# Donor diffusion when the electrons are degenerate

A donor that moves by pairing with neutral, singly negative and doubly negative point defects has the diffusivity

$$D_B=D_0+D_1\frac{n}{n_i}+D_2\left(\frac{n}{n_i}\right)^2. \tag{1}$$

Here $n$ is the electron density, $n_i$ is its value in the undoped crystal at the same temperature, and $D_j$ is the contribution of the defect of charge $-j$ at $n=n_i$. The subscript B marks the assumption to be dropped: Boltzmann statistics for the electrons.

These premises are kept throughout:

- Labelled donors diffuse in a uniform total doping (isoconcentration diffusion), so $n$ is uniform and there is no electric field.
- Donors, defects and pairs are ideal dilute solutes in local equilibrium, and the neutral defect has its thermal equilibrium density.
- Unpaired donors are ionized and immobile. Pairs hold a small share of the dopant and have diffusivities $d_j$ independent of $n$.
- The conduction band is parabolic, and doping does not shift band edges or defect levels relative to one another.

## Where the assumption enters

A donor $A^+$, a neutral defect $X^0$ and $j$ electrons form a pair $P_j$ of charge $1-j$:

$$A^+ + X^0 + j\,e^-\rightleftharpoons P_j,\qquad j=0,1,2.$$

**Predict.** Which property of the electrons fixes the pair density: their number or their chemical potential?

Equilibrium equates chemical potentials, $\mu_{P_j}=\mu_A+\mu_X+jE_F$, so the electrons enter through the Fermi level $E_F$. With $E_c$ the conduction band edge, define $z=\exp[(E_F-E_c)/k_BT]$ and $\lambda=z/z_i$, where $z_i$ belongs to the undoped crystal. A dilute solute of density $C$ has $\mu=\text{const}+k_BT\ln C$, hence

$$C_j=K_jC_AC_X\lambda^j,$$

with $K_j$ a function of temperature. Forming a neutral defect takes no electron, so $C_X$ is independent of $E_F$.

The flux of labelled atoms (starred) is $-\sum_j d_j\,\partial C_j^*/\partial x$. Since $\lambda$ is uniform and nearly all labelled atoms are unpaired, this equals $-D\,\partial C_A^*/\partial x$ with

$$D=D_0+D_1\lambda+D_2\lambda^2,\qquad D_j=d_jK_jC_X. \tag{2}$$

Boltzmann statistics enters in the last step. It gives $n=N_cz$, with $N_c$ the effective density of states, so $\lambda=n/n_i$ and Eq. (2) becomes Eq. (1). For acceptors pairing with positive defects, $\lambda^{-1}$ replaces $\lambda$, and Boltzmann holes of density $p$ give $\lambda^{-1}=p/n_i$.

## Dropping the assumption

**Predict.** With the Pauli principle obeyed, is $D$ larger or smaller than $D_B$ at a given $n>n_i$?

With $\epsilon$ the kinetic energy in units of $k_BT$, Fermi–Dirac statistics gives

$$y\equiv\frac{n}{N_c}=\frac{2}{\sqrt\pi}\int_0^\infty\frac{z\sqrt\epsilon\,d\epsilon}{e^\epsilon+z}. \tag{3}$$

The ratio $y/z$ falls as $z$ rises, because the denominator grows. Thus $z$ rises faster than $n$, so $\lambda>n/n_i$ and $D$ is larger than $D_B$.

For $z<1$, expand $z/(e^\epsilon+z)=ze^{-\epsilon}-z^2e^{-2\epsilon}+\dots$ and use $(2/\sqrt\pi)\int_0^\infty\sqrt\epsilon\,e^{-k\epsilon}d\epsilon=k^{-3/2}$:

$$y=z-\frac{z^2}{\sqrt8}+O(z^3),\qquad \ln z=\ln y+\frac{y}{\sqrt8}+O(y^2).$$

Subtracting the same expression for the undoped crystal gives, to first order in the exponent,

$$\lambda\simeq\frac{n}{n_i}\,e^{\delta},\qquad \delta=\frac{n-n_i}{\sqrt8\,N_c}. \tag{4}$$

**Predict.** Do the three terms of Eq. (1) receive the same relative correction?

They do not: term $j$ is multiplied by $e^{j\delta}\simeq1+j\delta$. Summing the terms gives the first correction,

$$\frac{D-D_B}{D_B}\simeq m\,\delta,\qquad m=\frac{D_1(n/n_i)+2D_2(n/n_i)^2}{D_B}. \tag{5}$$

The factor $m$ is the mean of $j$ weighted by each term's share of $D_B$, so it lies between 0 and 2. The correction vanishes at $n=n_i$, as the definition of the $D_j$ requires.

## Its size for arsenic in silicon

Take a model of arsenic-doped silicon at 1000 °C with these assumed parameters: $n_i$ = 7 × 10¹⁸ cm$^{-3}$, $N_c$ = 3 × 10²⁰ cm$^{-3}$, $D_1/D_0$ = 1 and $D_2/D_0$ = 0.05. The results below belong to this model.

**Predict.** At $n$ = 2 × 10²⁰ cm$^{-3}$, the ratio $n/N_c$ is 0.667. Is the correction nearer 1% or 50%?

The last column of the table comes from solving Eq. (3) numerically for $z$ and $z_i$ and inserting $\lambda$ in Eq. (2).

| $n$ (cm$^{-3}$) | $\delta$ | $m$ | First correction $m\delta$ (%) | Full $D/D_B-1$ (%) |
|---|---|---|---|---|
| 2 × 10¹⁹ | 0.0153 | 0.861 | 1.32 | 1.33 |
| 5 × 10¹⁹ | 0.0507 | 1.15 | 5.80 | 6.00 |
| 10²⁰ | 0.110 | 1.36 | 14.9 | 16.2 |
| 2 × 10²⁰ | 0.227 | 1.57 | 35.6 | 43.3 |

In the last row the Fermi level lies 18.9 meV below $E_c$ and $z$ = 0.842, so the condition $z<1$ holds in every row. There the first correction is 35.6%, against the full 43.3%. Inserting Eq. (4) in Eq. (2) without expanding $e^{j\delta}$ gives 43.8%, so most of the difference comes from linearizing the exponential.

Up to what doping can the first correction be trusted? The plot shows the full $D/D_B-1$ and its two approximations against $n$, for the model at 1000 °C with $D_1/D_0$ = 1 and $D_2/D_0$ = 0.05. All three rise from zero at $n=n_i$ and stay close up to about 5 × 10¹⁹ cm$^{-3}$; beyond that $m\delta$ falls increasingly short, while the form that keeps $e^{j\delta}$ follows the full result over the whole range shown.

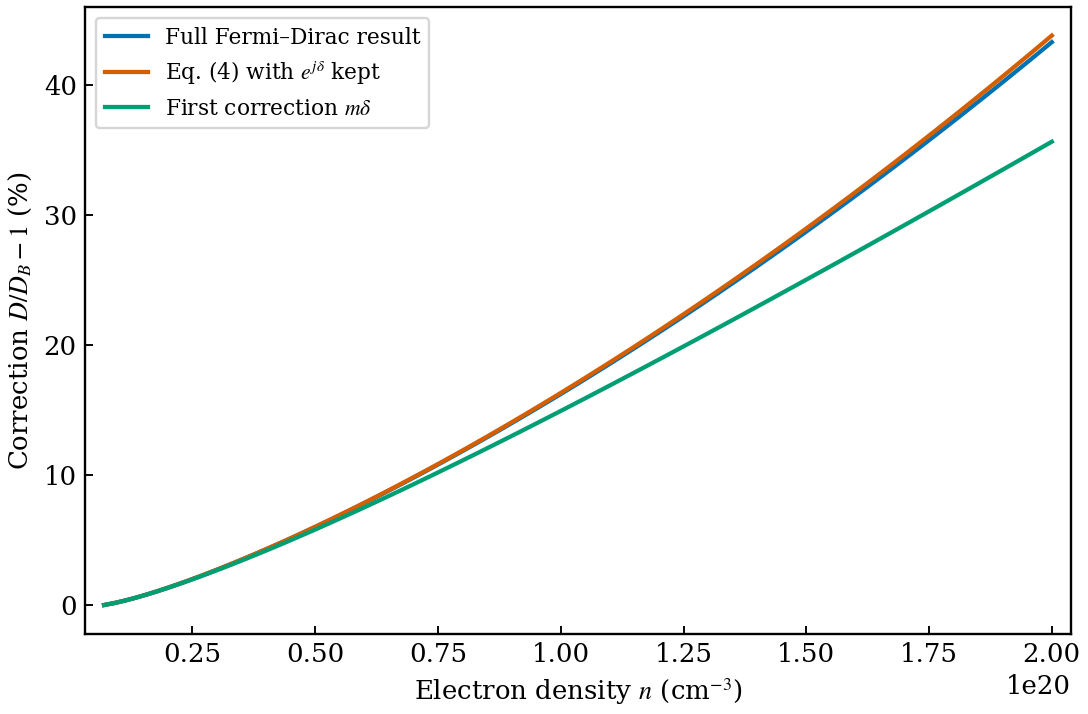

## What a quadratic term means

**Predict.** If $D_2=0$, is $D$ still linear in $n$?

It is not. Put $b=n_i/(\sqrt8\,N_c)$, so that $\delta=b\,(n/n_i-1)$. Equation (5) then gives

$$D\simeq D_0+(1-b)D_1\frac{n}{n_i}+bD_1\left(\frac{n}{n_i}\right)^2.$$

This has the form of Eq. (1) with an apparent doubly negative coefficient $bD_1$, where $b$ = 0.00825 in the model. A quadratic term in $D(n)$ therefore does not by itself establish a doubly negative defect: degeneracy produces one from the singly negative defect alone.